# Film permittivity from capacitance and layer thickness

Let a gate capacitance give the total equivalent oxide thickness $T$, and let microscopy give the thicknesses $t_{ox}$ of the SiO₂ and $t_f$ of the ferroic film. If no interface charge follows the signal, a small change $dD$ in displacement is the same in both insulators. A layer of thickness $t$ and permittivity $\varepsilon$ then takes the voltage $dD\,t/(\varepsilon_0\varepsilon)$, as would $\varepsilon_{ox}t/\varepsilon$ of oxide. With $t_{Si}$ for the silicon's response, the series sum is

$$T=t_{Si}+t_{ox}+\frac{\varepsilon_{ox}t_f}{\varepsilon_f}.$$

Hence the film's effective small-signal permittivity $\varepsilon_f$ is negative exactly when

$$t_{Si}>T-t_{ox}.$$

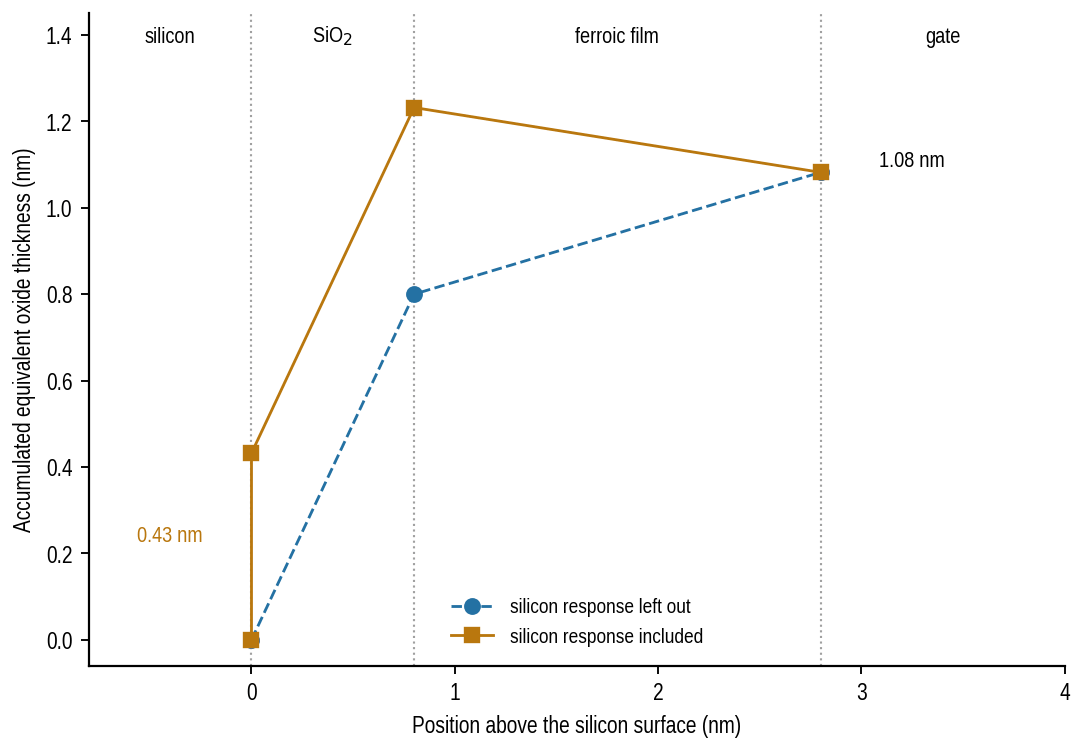

Test this on the model stack. The right side is the climb of the dashed blue line across the film; the left side is the vertical orange step at the silicon surface. The step is the taller, so the orange line must descend through the film. Read that descent and divide it into $\varepsilon_{ox}t_f=3.9\times2\ \text{nm}=7.8\ \text{nm}$: the magnitude of $\varepsilon_f$ is about 50.

The step comes from a one-subband model at 300 K. Fuller models shrink it to about 0.35 nm: the sign survives, but the magnitude roughly doubles. Both results assume a pure SiO₂ interlayer.